ANTIMONY BURIED LAYER: RESPONSE OF THE PROFILE TO CHANGES IN THE THERMAL STEPS

QUESTION

A model silicon wafer contains a buried antimony layer under an epitaxial film. It passes through three steps:

Step 1, epitaxy: 1420 K for 900 s
Step 2, isolation drive-in: 1400 K for 7200 s
Step 3, isolation oxidation: 1300 K for 5400 s

The diffusivity is D = D₀ exp(−E/kT), with assumed parameters D₀ = 0.2 cm²/s and E = 3.6 eV. The film is taken to be in place from the start of step 1, and the surface x = 0 neither moves nor passes antimony. Depth x is positive into the silicon, which extends to x → ∞. The layer has dose Q = 10¹⁴ cm⁻², peak depth d = 1500 nm and initial Gaussian standard deviation s₀ = 50 nm.

The upper edge lies a distance u above the depth d, where the antimony concentration has fallen to Cᵣ = 10¹⁶ cm⁻³. Predict the sign and size of the change in u, first by reasoning and then by calculation, when one condition is changed:

(a) Steps 2 and 3 are exchanged.
(b) Step 2 is lengthened by 1800 s.
(c) Step 3 is lengthened by 1800 s.
(d) Step 2 is made hotter by 20 K.
(e) Step 1 is made cooler by 20 K.

(f) In a variant, the surface is held at an antimony concentration A = 10¹⁷ cm⁻³ during step 2 and B = 2 × 10¹⁷ cm⁻³ during step 3. How does exchanging these two steps, each with its own surface value, change the antimony content?

SOLUTION

1. The result to be used

Let D depend on time but not on position or concentration. Then

∂C/∂t = D(t) ∂²C/∂x².

Define the thermal budget τ(t) = ∫₀ᵗ D(t′) dt′. Since dτ/dt = D > 0, the chain rule gives ∂C/∂t = D ∂C/∂τ. Dividing by D leaves

∂C/∂τ = ∂²C/∂x².

The sealed-surface condition ∂C/∂x = 0 at x = 0 contains no time. Neither does C = Cₛ, provided that Cₛ is the same constant in every step. With either condition and a given initial profile, the bounded solution is unique and depends on the history through τ alone. For steps at constant temperature,

τ = D₁t₁ + D₂t₂ + D₃t₃,

and the order of the terms is immaterial. This requires that no antimony is added or removed between steps and that the surface stays in place.

2. The profile and its edge

Write S = s₀² + 2τ. The sealed-surface solution is

C = Q/√(2πS) · { exp[−(1/2)(x−d)²/S] + exp[−(1/2)(x+d)²/S] }.

Its value at τ = 0 defines the initial profile. The second term is the mirror image that makes the surface flux vanish. At the edge, x = d − u, the ratio of the second term to the first is exp[−2(d−u)d/S]. This ratio rises with S and u. In the widest case below, (d), it is 1 × 10⁻¹⁶, so the second term is dropped when u is calculated. Setting C = Cᵣ gives

u² = 2ΛS, with Λ = ln[Q/(Cᵣ√(2πS))].

Differentiation with respect to S gives u du/dS = Λ − 1/2. Because dS = 2dτ,

du/dτ = (2Λ − 1)/u.

The edge moves towards the surface as τ grows if Λ > 1/2. Since Λ falls as S rises, its value 5.10 in case (d) secures this sign for all the cases.

A second differentiation gives

d²u/dS² = −(1/2)[1/S + 2(du/dS)²]/u < 0.

The curve u(τ) therefore bends downwards. The signed estimate (du/dτ)Δτ lies above the signed change: it overstates an advance of the edge and understates the size of a retreat.

3. The reference state

D₁t₁ = 3.01 × 10⁻¹¹ cm²
D₂t₂ = 1.58 × 10⁻¹⁰ cm²
D₃t₃ = 1.19 × 10⁻¹¹ cm²
τ = 2.00 × 10⁻¹⁰ cm²

These give √S = 206 nm, Λ = 5.27 and u = 669 nm.

4. Prediction by reasoning

(a) The sum D₂t₂ + D₃t₃ is unchanged. Neither the edge nor any other part of the final profile changes.

(b) The budget rises by D₂Δt, so the edge advances. The slope predicts Δu ≈ 56.3 nm.

(c) The edge advances again, but the added time is weighted by D₃. The estimate is smaller than in (b) by the factor D₃/D₂ = 0.101, which gives Δu ≈ 5.67 nm.

(d) Heating multiplies D₂ by

exp[(E/k)(1/T₂ − 1/(T₂ + ΔT))] = 1.52.

The budget rises by this factor minus 1, times D₂t₂. The slope predicts Δu ≈ 118 nm.

(e) Cooling multiplies D₁ by 0.657. The budget falls, so the edge retreats. The slope predicts Δu ≈ −14.7 nm.

5. Calculation from the edge formula

Each changed budget is inserted in S, and u is evaluated again:

(a) Δu = 0
(b) Δu = 53.6 nm
(c) Δu = 5.64 nm
(d) Δu = 107 nm
(e) Δu = −14.9 nm

The signs agree with the reasoning, and each nonzero value lies below its signed estimate, as the downward curvature requires. In order of size, the responses are (d), (b), (e), (c), (a).

The full edge formula bends below the straight slope estimate on both sides of the reference state, and among the four marked cases the gap is widest in (d). Plotted is Δu against the change Δτ in thermal budget from the reference value τ = 2.00 × 10⁻¹⁰ cm², with Q = 10¹⁴ cm⁻², Cᵣ = 10¹⁶ cm⁻³ and s₀ = 50 nm held fixed. The points mark, from left to right, cases (e), (c), (b) and (d).

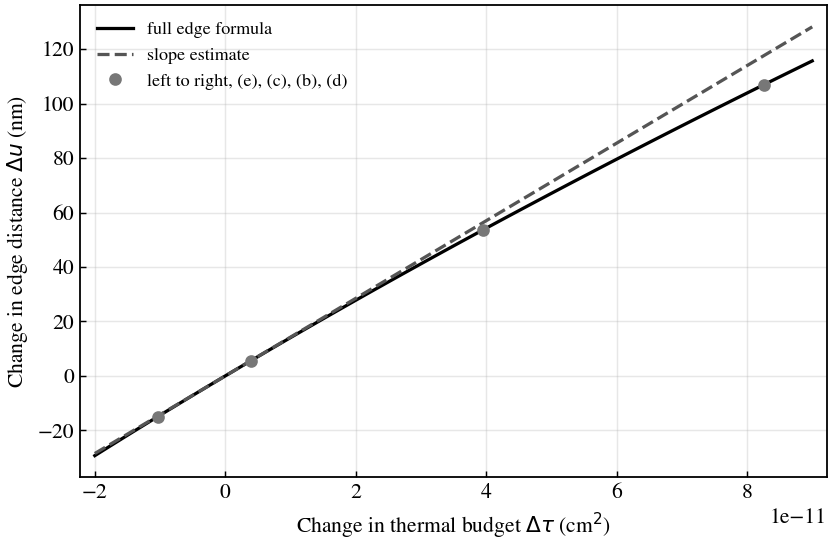

6. Part (f): unequal surface values

The surface condition now changes from step to step, so the result of section 1 does not cover the whole profile. Linearity splits the problem into two parts.

The first part starts from the profile left by epitaxy and has surface value zero throughout both steps. Its condition is constant, so exchanging the steps does not alter it.

The second part starts with no antimony and carries the surface values A and B. For a constant surface value A, its solution is A erfc[x/(2√τ)], whose content per unit area is (2/√π)A√τ.

Let a = D₂t₂ and b = D₃t₃. With step 2 first, the surface value A acts for the full budget a + b, and the increment B − A acts for the last budget b. The content is

M₂₃ = (2/√π)[A√(a+b) + (B−A)√b].

With step 3 first,

M₃₂ = (2/√π)[B√(a+b) + (A−B)√a].

Subtraction gives

M₂₃ − M₃₂ = (2/√π)(B−A)[√a + √b − √(a+b)].

The last bracket is positive because (√a + √b)² = a + b + 2√(ab) > a + b. With B > A, the original order therefore leaves more antimony in the silicon: the higher surface value acts last.

Numerically, M₂₃ − M₃₂ = 3.37 × 10¹¹ cm⁻². Exchanging the steps lowers the content by this amount, although τ is the same. If B = A, the difference vanishes, in agreement with section 1.

ANSWER

For the sealed surface, exchanging the isolation steps has no effect. Added time or heat advances the edge, and cooling the epitaxy step makes it retreat. The size follows from Δτ and the slope (2Λ − 1)/u, with the curvature correction contained in the full edge formula. For a surface held at a concentration, the order is immaterial when that concentration is the same in both steps; with the unequal values of part (f), it is not.